**Activity-gradient test for a reaction layer sequence**

Conventions. x runs across a stack of flat layers. μ_i is the molar chemical potential of element i, counted as neutral atoms; J_i is its flux along +x relative to the lattice of the layer. Neighbouring layers are in local equilibrium at their interface, so μ_i is continuous there.

**Problem 1. One layer**

In a layer 0 ≤ x ≤ w the flux obeys J_i = −L_i dμ_i/dx with L_i > 0 and no cross terms. J_i and L_i may vary with x, but J_i > 0 throughout. Show that μ_i falls, and find the drop for J_i = J₀(1 − x/2w), L_i = L₀(1 + x/w).

Solution. dμ_i/dx = −J_i/L_i < 0 at every x. Between any x₁ < x₂,

μ_i(x₁) − μ_i(x₂) = ∫ J_i/L_i dx > 0, taken from x₁ to x₂.

With ξ = x/w the example gives

μ_i(0) − μ_i(w) = (J₀w/L₀) ∫₀¹ (1 − ξ/2)/(1 + ξ) dξ.

The integrand equals −1/2 + (3/2)/(1 + ξ), so the drop is

(J₀w/L₀)[(3/2) ln 2 − 1/2] = 0.540 J₀w/L₀.

The variation of J_i and L_i sets the size of the drop. Its sign follows from J_i > 0 and L_i > 0 alone.

**Problem 2. Many layers**

Number the interfaces 1, 2, … along the flux. At interface k the two touching phases can coexist for values of μ_i between a_k and b_k, its window. The premises of Problem 1 hold in every layer between the interfaces. When is the layer order excluded?

Solution. Let m_k be the actual value of μ_i at interface k. Problem 1, applied layer by layer with μ_i continuous, gives m₁ > m₂ > m₃ > …. For j < k,

b_j ≥ m_j > m_k ≥ a_k.

Hence the order is excluded if

a_k ≥ b_j for some j < k.

A tie line between two neighbours makes one window non-empty. It does not order that window relative to the others. A stack can therefore have a tie line at every interface and still fail. Passing is a necessary condition for the order, derived from one element.

**Problem 3. Why the cross terms must vanish**

Let two elements obey J₁ = −L₁₁μ₁′ − L₁₂μ₂′ and J₂ = −L₁₂μ₁′ − L₂₂μ₂′, where the prime is d/dx, L₁₁ > 0 and L₁₁L₂₂ > L₁₂². Can element 1 flow up its own potential? Can both do so at once?

Solution. Take, in scaled units, L₁₁ = L₂₂ = 2, L₁₂ = 1, μ₁′ = 1, μ₂′ = −4. Then J₁ = −2 + 4 = 2 and J₂ = −1 + 8 = 7. Element 1 flows towards larger μ₁, so the test of Problem 2 fails for this L matrix.

For both elements together, completing the square gives

−(J₁μ₁′ + J₂μ₂′) = L₁₁(μ₁′ + L₁₂μ₂′/L₁₁)² + (L₁₁L₂₂ − L₁₂²)μ₂′²/L₁₁.

This is positive unless both slopes vanish. Two uphill flows would make the left side negative, so they cannot occur together. With L₁₂ = 0 the first line returns J₁ = −L₁₁μ₁′, and the test holds again.

**Problem 4. Oxygen windows in a model Ti/Al₂O₃ system**

A model system at 1200 K contains the phases Ti, Al, TiAl, Ti₃Al, TiO and Al₂O₃. Potentials are measured from pure Ti, pure Al and ½O₂ at p° = 1 bar. The Gibbs energies of formation per mole of formula are assumed:

- Al₂O₃: g_A = −1320 kJ/mol
- TiO: g_M = −420 kJ/mol
- TiAl: g₁ = −40 kJ/mol
- Ti₃Al: g₃ = −90 kJ/mol

Each phase may dissolve a little of the missing elements, and the model neglects the effect of this on the host's Gibbs energy. Find the windows of μ_O at the interfaces of the stack

Al₂O₃ | TiAl | Ti₃Al | TiO | Ti.

Solution. A phase that is present satisfies its formation equation with equality. An absent phase must not be supersaturated:

2μ_Al + 3μ_O ≤ g_A, μ_Ti + μ_O ≤ g_M, μ_Ti + μ_Al ≤ g₁, 3μ_Ti + μ_Al ≤ g₃, μ_Ti ≤ 0, μ_Al ≤ 0.

*TiAl with Ti₃Al.* Two equalities fix

μ_Al* = (3g₁ − g₃)/2 = −15 kJ/mol, μ_Ti* = (g₃ − g₁)/2 = −25 kJ/mol.

The Al₂O₃ condition then caps the oxygen potential at

μ_O* = (g_A − 2μ_Al*)/3 = (g_A − 3g₁ + g₃)/3 = −430 kJ/mol.

The cap from TiO, g_M − μ_Ti*, lies higher. There is no lower end, because dissolved O can be diluted without limit.

*Al₂O₃ with TiAl.* Here μ_O = (g_A − 2μ_Al)/3. The Ti₃Al condition requires μ_Al ≥ μ_Al*, and pure Al requires μ_Al ≤ 0. So μ_O runs from g_A/3 to μ_O*.

*Ti₃Al with TiO.* Here μ_O = g_M − μ_Ti and μ_Al = g₃ − 3μ_Ti. The lower end is g_M, at μ_Ti = 0. Al₂O₃ sets the upper end:

2(g₃ − 3μ_Ti) + 3(g_M − μ_Ti) = g_A, so μ_Ti = (2g₃ + 3g_M − g_A)/9,

and μ_O = μ_O† = g_M − μ_Ti = −407 kJ/mol.

*TiO with Ti.* μ_Ti = 0 gives μ_O = g_M, with μ_Al ≤ g₃.

| Interface | lowest μ_O (kJ/mol) | highest μ_O (kJ/mol) |
|---|---|---|
| 1: Al₂O₃ / TiAl | −440 | −430 |
| 2: TiAl / Ti₃Al | none | −430 |
| 3: Ti₃Al / TiO | −420 | −407 |
| 4: TiO / Ti | −420 | −420 |

At the ends of these windows the remaining conditions are satisfied. They are linear, so they are satisfied in between as well. Every neighbouring pair has a tie line.

Al₂O₃ and Ti have none. With μ_Ti = 0, the conditions give μ_O ≤ g_M and μ_Al ≤ g₃, hence 2μ_Al + 3μ_O ≤ 2g₃ + 3g_M = −1440 kJ/mol. This is below g_A, so Al₂O₃ cannot coexist with Ti.

**Problem 5. The test applied to Ti on Al₂O₃**

In the model of Problem 4, O flows from Al₂O₃ towards Ti through all layers between them, without cross terms. Test these orders:

- P: Al₂O₃ | TiAl | Ti₃Al | TiO | Ti
- Q: Al₂O₃ | TiAl | Ti₃Al | Ti
- R: Al₂O₃ | Ti₃Al | TiO | Ti

Solution.

*Order P.* Interface 2 has μ_O ≤ μ_O*, and interface 3 has μ_O ≥ g_M. Across the Ti₃Al layer μ_O would have to rise by at least

g_M − μ_O* = 10 kJ/mol.

Order P is excluded, although each of its interfaces has a tie line. Since μ_O = (RT/2) ln(p/p°), where p is the equilibrium O₂ pressure (ideal gas), the rise means an increase of p by a factor of at least exp[2(g_M − μ_O*)/RT] = 7.42.

If the stack is nevertheless deposited in this order and its interfaces equilibrate, the integral of J_O/L_O over the Ti₃Al layer is negative. In at least part of that layer O then flows back towards Al₂O₃, against the assumed direction.

*Order Q.* At Ti₃Al / Ti, μ_Ti = 0 and μ_Al = g₃, and TiO caps μ_O at g_M. The windows of the second and third interfaces have no lower end. Whatever value the first interface takes, two successively lower values can follow. Order Q passes the O test.

*Order R.* At Al₂O₃ / Ti₃Al the window runs from μ_O*, where TiAl would form, to μ_O†, where TiO would form. The choice μ_O†, (μ_O† + g_M)/2, g_M lies in the three windows and falls along the flux, because μ_O† > g_M. Order R passes the O test.

*Where the exclusion comes from.* Ti₃Al touches TiO in both P and R. The difference is the TiAl layer, which holds μ_O at or below μ_O*. Inserting the formula for μ_O* gives

3(μ_O* − g_M) = g_A + g₃ − 3g_M − 3g₁ = ΔG,

which is the Gibbs energy of the reaction

3 TiO + 3 TiAl → Al₂O₃ + Ti₃Al + 3 Ti.

Here ΔG = −30 kJ/mol. TiO and TiAl do not touch in order P, so a check of neighbouring pairs misses this reaction. The potential gradient connects them through the Ti₃Al layer. For the windows of Problem 4, order P is excluded when ΔG ≤ 0, that is, when g_M ≥ μ_O*.

g_M is varied in the plot of the two limits on μ_O that decide order P, the highest value at interface 2 and the lowest at interface 3, with g_A = −1320 kJ/mol, g₁ = −40 kJ/mol and g₃ = −90 kJ/mol held fixed. The limits meet at g_M = μ_O* = −430 kJ/mol; to the left μ_O can fall across the Ti₃Al layer, while from the crossing onwards it cannot. The model value g_M = −420 kJ/mol lies on the excluded side.

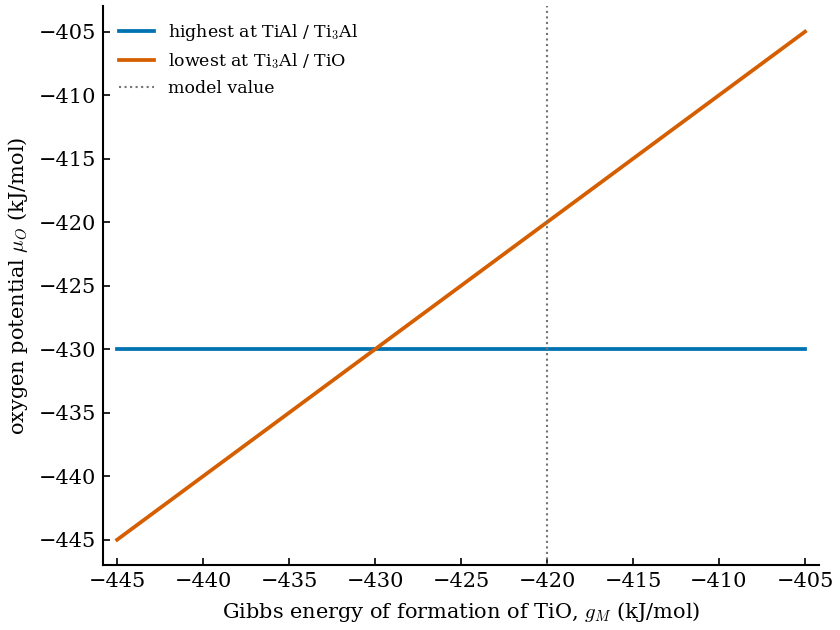

